# Diffusion dark current from a finite substrate with a recombining back surface

## Problem

A reverse-biased n⁺p photodiode in the dark collects electrons from a neutral p-type layer of thickness $d$. The back boundary of the layer has the recombination velocity $S$.

1. Set up the boundary-value problem for the electron density in the layer.
2. Solve it and find the diffusion dark current density $J$.
3. Divide $J$ into the parts supplied by the volume and by the back boundary.
4. Find how $J$ depends on $S$ and $d$, and derive its limiting forms.
5. Show that a heavily doped p-type substrate acts on the layer as such a boundary, and find its $S$.
6. Evaluate $J$ for a model pixel with a p-type epitaxial layer 5 µm thick on a heavily doped p-type substrate.

## Conventions and premises

The elementary charge is $q>0$, Boltzmann's constant is $k$, and the temperature is $T$. The $x$ axis points from the junction into the wafer. The n-type collecting region and the depletion region lie at $x<0$. The neutral layer occupies $0\le x\le d$, so $d$ is measured from the **edge of the depletion region** to the back boundary. The reverse bias $V_R$ is counted positive.

The electron and hole densities are $n$ and $p$. The electron flux $\Phi$, the number of electrons crossing unit area in unit time, is positive along $+x$. The electrons carry the current density $-q\Phi$. The diffusion dark current density is defined as its value at the depletion edge,

$$J=-q\,\Phi(0).$$

Thus $J$ is positive when electrons leave the neutral layer for the junction. By this definition $J$ counts the electrons supplied from $x>0$; pairs generated inside the depletion region or in the n-type region are not part of it.

**P1. Steady planar state.** Nothing depends on time or on the lateral coordinates. The temperature is uniform and there is no light. The net flux that enters the depletion region at $x=0$ reaches the n-type region without loss or multiplication.

**P2. Doping and low injection.** The layer is non-degenerate and has a uniform density $N_A$ of fully ionised acceptors, with $N_A\gg n_i$, where $n_i$ is the intrinsic density. Departures of $n$ from equilibrium are small compared with $N_A$, and the hole density is set to $p=N_A$. By the law of mass action the equilibrium electron density is

$$n_0=\frac{n_i^2}{N_A}.$$

**P3. Transport.** Electrons move through the neutral layer by diffusion with a constant coefficient $D$, and their drift is taken as zero:

$$\Phi=-D\,\frac{dn}{dx}.$$

**P4. Volume recombination.** The net recombination rate per unit volume is

$$U=\frac{np-n_i^2}{\tau N_A},$$

with a constant electron lifetime $\tau$. This is the Shockley–Read–Hall rate when the term proportional to the majority hole density dominates its denominator.

**P5. Junction edge.** At $x=0$ the electron quasi-Fermi level is taken to lie $qV_R$ below the hole quasi-Fermi level. With Boltzmann statistics this gives $np=n_i^2\exp(-qV_R/kT)$ there.

**P6. Back boundary.** The net electron flux into the back boundary is proportional to the local excess density,

$$\Phi(d)=S\,[\,n(d)-n_0\,],$$

with a constant $S\ge 0$.

## 1. The boundary-value problem

Inserting $p=N_A$ into P4 gives

$$U=\frac{n}{\tau}-\frac{n_0}{\tau}.$$

The first term is the recombination rate and the second is the thermal generation rate. Where $n<n_0$, generation exceeds recombination and the layer is a net source of electrons. By P6 the same holds for the back boundary: if $n(d)<n_0$, then $\Phi(d)$ is negative for $S>0$, and the boundary emits electrons into the layer.

In the steady state the continuity equation for electrons is $d\Phi/dx=-U$. With P3 it becomes

$$D\,\frac{d^2n}{dx^2}=\frac{n-n_0}{\tau}. \tag{1}$$

Introduce the electron deficit $u$ and the diffusion length $L$:

$$u(x)=n_0-n(x),\qquad L=\sqrt{D\tau}.$$

Since $n_0$ is uniform, $n'=-u'$, where a prime denotes $d/dx$. The flux is therefore $\Phi=Du'$, and equation (1) reads

$$u''=\frac{u}{L^2}. \tag{2}$$

**Condition at the junction.** P5 with $p=N_A$ gives $n(0)=n_0\exp(-qV_R/kT)$, so

$$u(0)=u_0,\qquad u_0=n_0\left(1-e^{-qV_R/kT}\right). \tag{3}$$

**Condition at the back.** In P6 the left side is $Du'(d)$ and the bracket is $-u(d)$, so

$$D\,u'(d)=-S\,u(d). \tag{4}$$

**The current.** The definition of $J$ becomes

$$J=-qD\,u'(0). \tag{5}$$

The problem contains two dimensionless parameters,

$$a=\frac{d}{L},\qquad s=\frac{SL}{D}.$$

The first is the neutral thickness in diffusion lengths. The second is the ratio of $S$ to the diffusion velocity $D/L$, which also equals $L/\tau$ because $L^2=D\tau$.

## 2. Solution and current

Equation (2) is linear, of second order and has constant coefficients. Two independent solutions are the hyperbolic cosine and sine of $(d-x)/L$, so its general solution is

$$u(x)=A\cosh\frac{d-x}{L}+B\sinh\frac{d-x}{L}.$$

Its derivative is

$$u'(x)=-\frac{1}{L}\left[A\sinh\frac{d-x}{L}+B\cosh\frac{d-x}{L}\right].$$

At $x=d$ the hyperbolic sines vanish, leaving $u(d)=A$ and $u'(d)=-B/L$. Condition (4) then requires $DB/L=SA$, that is,

$$B=sA.$$

At $x=0$, condition (3) requires $A(\cosh a+s\sinh a)=u_0$. Define

$$\Delta=\cosh a+s\sinh a.$$

For $a>0$ and $s\ge0$ we have $\Delta>1$, so the division by $\Delta$ is allowed and $A=u_0/\Delta$. Both constants are fixed, and the solution is unique:

$$u(x)=u_0\,\eta(x),\qquad \eta(x)=\frac{1}{\Delta}\left[\cosh\frac{d-x}{L}+s\sinh\frac{d-x}{L}\right]. \tag{6}$$

Both terms in the bracket decrease as $x$ goes from $0$ to $d$. Hence $\eta$ falls monotonically from $\eta(0)=1$ to $\eta(d)=1/\Delta$, and under reverse bias $0<u\le u_0<n_0$. The electron density thus stays between $0$ and $n_0$. Because $n_0/N_A=(n_i/N_A)^2\ll1$, the solution satisfies the low-injection condition of P2 at any reverse bias.

The slope at the depletion edge is

$$u'(0)=-\frac{u_0}{L}\,\frac{\sinh a+s\cosh a}{\cosh a+s\sinh a}.$$

Insert this into (5) and divide numerator and denominator by $\cosh a$:

$$J(V_R)=\frac{qDu_0}{L}\,F(a,s),\qquad F(a,s)=\frac{s+\tanh a}{1+s\tanh a}. \tag{7}$$

The current is positive, so electrons flow toward the junction. By (3), the bias enters $u_0$ through the factor $1-\exp(-qV_R/kT)$, which tends to $1$ for $qV_R\gg kT$. In that limit $u_0=n_0=n_i^2/N_A$, and the result is

$$\boxed{\,J=\frac{qD\,n_i^2}{N_A L}\;\frac{s+\tanh(d/L)}{1+s\tanh(d/L)},\qquad s=\frac{SL}{D}\,} \tag{8}$$

Equation (8) holds under P1 to P6 with $qV_R\gg kT$, for any $d>0$ and any $S\ge0$. The thickness $d$ is the neutral thickness at the applied bias. From here on $J$ denotes this value, and we write

$$J=J_0F,\qquad J_0=\frac{qDn_0}{L}=\frac{qn_0L}{\tau}.$$

## 3. Where the electrons come from

### Particle balance

Write (2) as $Du''=u/\tau$ and integrate it across the layer:

$$Du'(d)-Du'(0)=\frac{1}{\tau}\int_0^d u\,dx.$$

Replace the first term by (4) and the second by (5), and multiply by $q$:

$$J=\frac{q}{\tau}\int_0^d u\,dx+qS\,u(d). \tag{9}$$

The first term, $J_{\rm vol}$, is the net generation in the volume. The second, $J_{\rm back}$, is the net emission of the back boundary.

With the substitution $y=(d-x)/L$, the integral of the profile (6) is

$$\int_0^d\eta\,dx=\frac{L}{\Delta}\int_0^a(\cosh y+s\sinh y)\,dy=\frac{L}{\Delta}\,[\sinh a+s(\cosh a-1)].$$

Using $u_0=n_0$, $qn_0L/\tau=J_0$ and $qSn_0=sJ_0$, we obtain

$$J_{\rm vol}=J_0\,\frac{\sinh a+s(\cosh a-1)}{\Delta},\qquad J_{\rm back}=J_0\,\frac{s}{\Delta}. \tag{10}$$

In the sum the terms $-s$ and $+s$ cancel, leaving $J_0(\sinh a+s\cosh a)/\Delta=J_0F$. The count of generated electrons therefore agrees with the current found from the slope at the depletion edge.

### The profile as a collection probability

Add a weak plane source at a depth $x_0$ inside the layer, releasing $g$ electrons per unit area and time. The equations are linear, so the added electron density $m(x)$ obeys

$$Dm''-\frac{m}{\tau}=-g\,\delta(x-x_0),\qquad m(0)=0,\qquad Dm'(d)=-S\,m(d).$$

Here $m(0)=0$ because P5 fixes the density at the junction edge. The function $\eta$ obeys $D\eta''-\eta/\tau=0$ and the same condition at $x=d$.

Multiply the equation for $m$ by $\eta$, multiply the equation for $\eta$ by $m$, and subtract. The lifetime terms cancel, and $\eta m''-m\eta''$ is the derivative of $\eta m'-m\eta'$. Integration over the layer gives

$$D\,\big[\eta m'-m\eta'\big]_0^d=-g\,\eta(x_0).$$

The bracket vanishes at $x=d$, since both functions satisfy the same boundary condition there. At $x=0$ it equals $m'(0)$, since $\eta(0)=1$ and $m(0)=0$. Hence

$$Dm'(0)=g\,\eta(x_0).$$

The left side is the added flux toward the junction. Thus $\eta(x_0)$ is the probability that an electron released at $x_0$ is collected. Equation (9) can now be written

$$J=q\int_0^d\frac{n_0}{\tau}\,\eta(x)\,dx+q\,Sn_0\,\eta(d).$$

The dark current is the sum of the thermal generation rates, $n_0/\tau$ per unit volume and $Sn_0$ per unit area of the back boundary, each weighted by its collection probability.

## 4. Dependence on the parameters and limiting forms

Write $t=\tanh a$, so that $0<t<1$. In this part $D$, $\tau$ and $n_0$ are held fixed.

### Dependence on the back-surface velocity

The quotient rule gives

$$\frac{\partial F}{\partial s}=\frac{(1+st)-t(s+t)}{(1+st)^2}=\frac{1-t^2}{(1+st)^2}>0.$$

The current therefore rises with $S$. Its extreme values belong to a reflecting boundary, $S=0$, where $F=t$, and to a boundary held at equilibrium, $S\to\infty$, where $F\to1/t$. For any $S$,

$$\tanh\frac{d}{L}\;\le\;\frac{J}{J_0}\;\le\;\coth\frac{d}{L}. \tag{11}$$

### Dependence on the thickness

Since $\partial F/\partial t=(1-s^2)/(1+st)^2$ and $dt/da=1-t^2$,

$$\frac{\partial F}{\partial a}=\frac{(1-s^2)(1-t^2)}{(1+st)^2}.$$

Subtracting $1$ from $F$ gives

$$F-1=\frac{(s-1)(1-t)}{1+st}.$$

The signs of both expressions are set by $s-1$, which leads to three cases.

- For $S<D/L$, the current is below $J_0$, and thinning the layer lowers it.
- For $S=D/L$, the current equals $J_0$ at every thickness.
- For $S>D/L$, the current is above $J_0$, and thinning the layer raises it.

### Thick layer

Insert $t=(1-e^{-2a})/(1+e^{-2a})$ into $F$ and multiply numerator and denominator by $(1+e^{-2a})/(1+s)$:

$$F=\frac{1+\rho\,e^{-2a}}{1-\rho\,e^{-2a}},\qquad \rho=\frac{s-1}{s+1}.$$

Because $|\rho|\le1$, the influence of the back boundary decays as $\exp(-2d/L)$. For $d\gg L$ the current tends to

$$J_0=\frac{qDn_i^2}{N_AL},$$

which is the diffusion current of a semi-infinite layer. In the form $J_0=qn_0L/\tau$ it equals the charge generated per unit area and time in a slab one diffusion length thick.

### Thin layer

For $d\ll L$, replace $t$ by $a$. With $(D/L)s=S$, $(D/L)a=d/\tau$ and $sa=Sd/D$, equation (8) becomes

$$J_{\rm thin}=qn_0\,\frac{S+d/\tau}{1+Sd/D}. \tag{12}$$

The error of this replacement can be bounded. From $\tanh y\le y$ it follows that the derivative $1-\tanh^2y$ is at least $1-y^2$. Integrating from $0$ to $a$ gives $a(1-a^2/3)\le t\le a$. Now

$$\frac{J}{J_{\rm thin}}=\frac{s+t}{s+a}\cdot\frac{1+sa}{1+st}.$$

The first factor lies between $t/a$ and $1$, and the second lies between $1$ and $a/t$. For $a^2<3$ and any $S$, therefore,

$$1-\frac{a^2}{3}\;\le\;\frac{J}{J_{\rm thin}}\;\le\;\frac{1}{1-a^2/3}. \tag{13}$$

Equation (12) has three limits.

- For $Sd/D\ll1$ it becomes $qn_0(S+d/\tau)$. The whole generation of the volume and of the boundary is collected, and $D$ drops out.
- For $S\to\infty$ it becomes $qn_0D/d$. Diffusion across the layer sets the current, and $\tau$ drops out.
- For $\tau\to\infty$ it becomes $qn_0/(1/S+d/D)$. The inverse velocities of emission and of diffusion add, so the current is smaller than both $qn_0S$ and $qn_0D/d$.

## 5. The heavily doped substrate as a back boundary

Let the plane $x=d$ be the doping step between the epitaxial layer and a p⁺ substrate. The symbols $d^-$ and $d^+$ denote its epitaxial side and its substrate side. Three further premises describe this structure.

**P7. Substrate.** The substrate is uniform and neutral, with thickness $d_s$ and hole density $N_s$. Its electrons are non-degenerate and have the equilibrium density

$$n_{0s}=\frac{n_i^2}{N_s}\,e^{\Delta E/kT}.$$

This relation defines the apparent band-gap narrowing $\Delta E$. The electrons diffuse with the coefficient $D_s$ and recombine at the net rate $(n-n_{0s})/\tau_s$. The rear face obeys a condition of the form P6, with equilibrium density $n_{0s}$ and velocity $S_r$.

**P8. Doping step.** The step is treated as a plane. The holes keep their equilibrium distribution across it, so the band edges keep their equilibrium positions relative to the hole Fermi level $E_F$. The electron quasi-Fermi level $E_{Fn}$ is continuous across it.

**P9. Interface centres.** Centres at the step remove electrons at the net rate $S_i\,[\,n(d^-)-n_0\,]$ per unit area, with a constant $S_i\ge0$.

### Matching the densities

On each side of the step, Boltzmann statistics make the ratio of the electron density to its equilibrium value equal to $\exp[(E_{Fn}-E_F)/kT]$. By P8 this ratio is the same on both sides:

$$\frac{n(d^-)}{n_0}=\frac{n(d^+)}{n_{0s}}.$$

Subtract each side from $1$. The deficit on the substrate side, $u_s=n_{0s}-n(d^+)$, is then related to the deficit $u(d)$ on the epitaxial side by

$$u_s=r\,u(d),\qquad r=\frac{n_{0s}}{n_0}=\frac{N_A}{N_s}\,e^{\Delta E/kT}. \tag{14}$$

### Matching the fluxes

By P7 the deficit in the substrate obeys the problem solved in Part 2, with $u_s$ in place of $u_0$ and with the diffusion length $L_s=\sqrt{D_s\tau_s}$. Equation (7), divided by $-q$, gives the flux at the front of the substrate:

$$\Phi(d^+)=-\frac{D_s}{L_s}\,F_s\,u_s,\qquad F_s=F\!\left(\frac{d_s}{L_s},\frac{S_rL_s}{D_s}\right).$$

The net flux arriving at the step from the epitaxial side either recombines there or passes into the substrate. With P9 and (14),

$$\Phi(d^-)=-S_i\,u(d)+\Phi(d^+)=-\left[S_i+r\,\frac{D_s}{L_s}\,F_s\right]u(d).$$

This has the form of P6, because $n(d^-)-n_0=-u(d)$. Equation (8) therefore applies to the epitaxial layer with

$$\boxed{\,S=S_i+S_{\rm sub},\qquad S_{\rm sub}=\frac{N_A}{N_s}\,e^{\Delta E/kT}\,\frac{D_s}{L_s}\,F_s\,} \tag{15}$$

The substrate's own velocity $(D_s/L_s)F_s$ is multiplied by the ratio $r$ of the equilibrium electron densities. The bounds (11), applied to the substrate, give for any $S_r$

$$|F_s-1|\le\coth\frac{d_s}{L_s}-1=\frac{2}{e^{2d_s/L_s}-1}. \tag{16}$$

By (10) and (15), the current from the back boundary divides into an interface part and a substrate part:

$$J_{\rm int}=qn_0S_i\,\eta(d),\qquad J_{\rm sub}=qn_0S_{\rm sub}\,\eta(d)=\frac{qD_sn_{0s}}{L_s}\,F_s\,\eta(d). \tag{17}$$

Thus $J_{\rm sub}$ is the diffusion current that the substrate would deliver directly to a depletion edge, multiplied by the probability of collection from the plane $x=d$.

### Check by removing the step

Let the substrate be the same material as the layer, with $S_i=0$. Then $r=1$, and (15) gives $s=F(b,s_r)$, where $b=d_s/L$ and $s_r=S_rL/D$. With $t_b=\tanh b$,

$$F\big(a,F(b,s_r)\big)=\frac{s_r(1+t\,t_b)+t+t_b}{1+t\,t_b+s_r(t+t_b)}=F(a+b,s_r).$$

The last step divides numerator and denominator by $1+t\,t_b$ and uses the addition theorem $\tanh(a+b)=(t+t_b)/(1+t\,t_b)$. Two layers of one material thus give the current of a single layer of their combined thickness. For $b\to\infty$ the boundary has $s=1$. This explains the middle case of Part 4: a boundary with $S=D/L$ acts as an unlimited continuation of the layer.

## 6. Numerical illustration

The given conditions are an epitaxial thickness $d_{\rm epi}$ = 5 µm, a temperature $T$ = 300 K, a reverse bias $V_R$ = 2 V and a square pixel of pitch 3 µm. The junction is taken to cover the whole pixel. All entries in the following table are **assumed** round parameters of a model silicon pixel, and the results are those of this model.

| Region | Assumed parameter | Value |
|---|---|---|
| Epitaxial layer | intrinsic density $n_i$ | 10¹⁰ cm⁻³ |
| | acceptor density $N_A$ | 10¹⁵ cm⁻³ |
| | diffusion coefficient $D$ | 30 cm²/s |
| | lifetime $\tau$ | 30 µs |
| | relative permittivity $\varepsilon_r$ | 12 |
| Junction | depth $x_j$ | 0.2 µm |
| | built-in voltage $V_{bi}$ | 0.9 V |
| Substrate | hole density $N_s$ | 10¹⁹ cm⁻³ |
| | diffusion coefficient $D_s$ | 4 cm²/s |
| | lifetime $\tau_s$ | 40 ns |
| | apparent gap narrowing $\Delta E$ | 50 meV |
| | thickness $d_s$ | 100 µm |
| Doping step | interface velocity $S_i$ | 5 cm/s |

**Neutral thickness.** The junction is taken as abrupt and one-sided. In the depletion approximation, with the vacuum permittivity $\varepsilon_0$, its width is

$$W=\sqrt{\frac{2\varepsilon_r\varepsilon_0\,(V_{bi}+V_R)}{qN_A}},$$

which gives $W$ = 1.96 µm. The neutral thickness is $d=d_{\rm epi}-x_j-W$ = 2.84 µm. The term $\exp(-qV_R/kT)$ in (3) is 2.5 × 10⁻³⁴, so we set $u_0=n_0$ and use (8).

**Epitaxial layer.** The equilibrium electron density is $n_0$ = 1.00 × 10⁵ cm⁻³. The diffusion length is $L$ = 300 µm, so $a$ = 0.00946. The diffusion velocity is $D/L$ = 1000 cm/s, and the current scale is $J_0$ = 16.0 pA/cm².

**Back boundary.** In the substrate $L_s$ = 4 µm and $D_s/L_s$ = 10000 cm/s. By (16), $F_s$ differs from $1$ by at most 3.9 × 10⁻²² whatever the rear face is, so we set $F_s=1$. The factor $\exp(\Delta E/kT)$ is 6.92, and (14) gives $r$ = 6.92 × 10⁻⁴. Equation (15) then yields $S_{\rm sub}$ = 6.92 cm/s and $S$ = 11.9 cm/s. The reduced velocity is $s$ = 0.0119.

**Dark current.** These values give $F$ = 0.0214, and equation (8) gives

**$J$ = 0.343 pA/cm².**

For the pixel area $A_{\rm pix}$ = 9 µm², the mean collection rate is $JA_{\rm pix}/q$ = 0.192 electrons per second.

**Check with the thin-layer form.** Here $d/\tau$ = 9.46 cm/s and $Sd/D$ = 1.13 × 10⁻⁴. Equation (12) gives $J_{\rm thin}$ = 0.343 pA/cm². The ratio $J/J_{\rm thin}$ lies below $1$ by 1.3 × 10⁻⁵, within the bound $a^2/3$ = 3.0 × 10⁻⁵ set by (13).

**Sources of the current.** An electron released at the back of the layer is collected with the probability $\eta(d)$ = 0.99984. Equations (10) and (17) divide the current as follows.

| Source | Current density (pA/cm²) | Share (%) |
|---|---|---|
| Neutral epitaxial volume | 0.152 | 44.3 |
| Centres at the doping step | 0.0801 | 23.4 |
| p⁺ substrate | 0.111 | 32.4 |

The step and the substrate together supply more than half of the current.

**Effect of the back boundary.** With the same neutral layer and different values of $S$, equation (8) gives the following currents.

| Back boundary | $F$ | $J$ (pA/cm²) | Electrons per pixel per second |
|---|---|---|---|
| Reflecting, $S=0$ | 0.00946 | 0.152 | 0.0852 |
| Model p⁺ substrate | 0.0214 | 0.343 | 0.192 |
| Unlimited layer, $S=D/L$ | 1 | 16.0 | 9 |
| Held at equilibrium, $S\to\infty$ | 106 | 1690 | 951 |

The model substrate has $s<1$, so it belongs to the first case of Part 4, in which thinning the neutral layer lowers the current. Its diffusion dark current of 0.343 pA/cm² is 2.26 times that for a reflecting boundary, and it is lower by a factor of 46.8 than that of an unlimited wafer with the doping and lifetime of the epitaxial layer.

The currents for the four back boundaries of the table lie orders of magnitude apart in a thin layer and merge at $J_0$ once $d$ is well above $L$ = 300 µm. The curves show equation (8) against the neutral thickness, with $n_0$, $D$ and $\tau$ fixed at the model values, and the vertical line marks the model pixel, $d$ = 2.84 µm. As the layer is thinned, the current with a reflecting boundary falls in proportion to $d$, whereas that with the model substrate levels off at $qn_0S$ = 0.191 pA/cm², the part supplied by the step and the substrate.

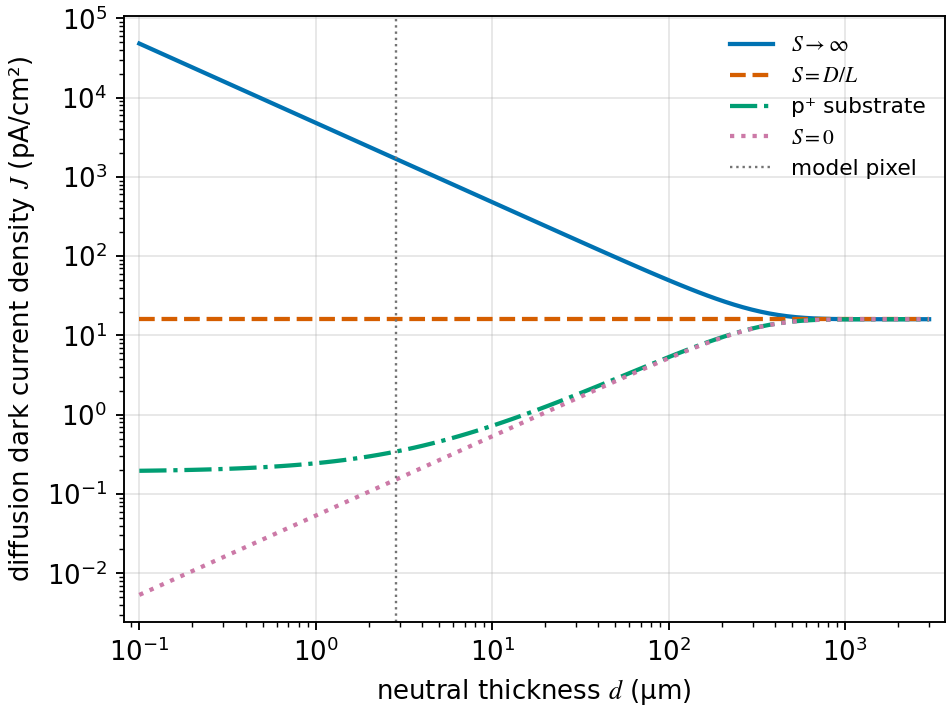

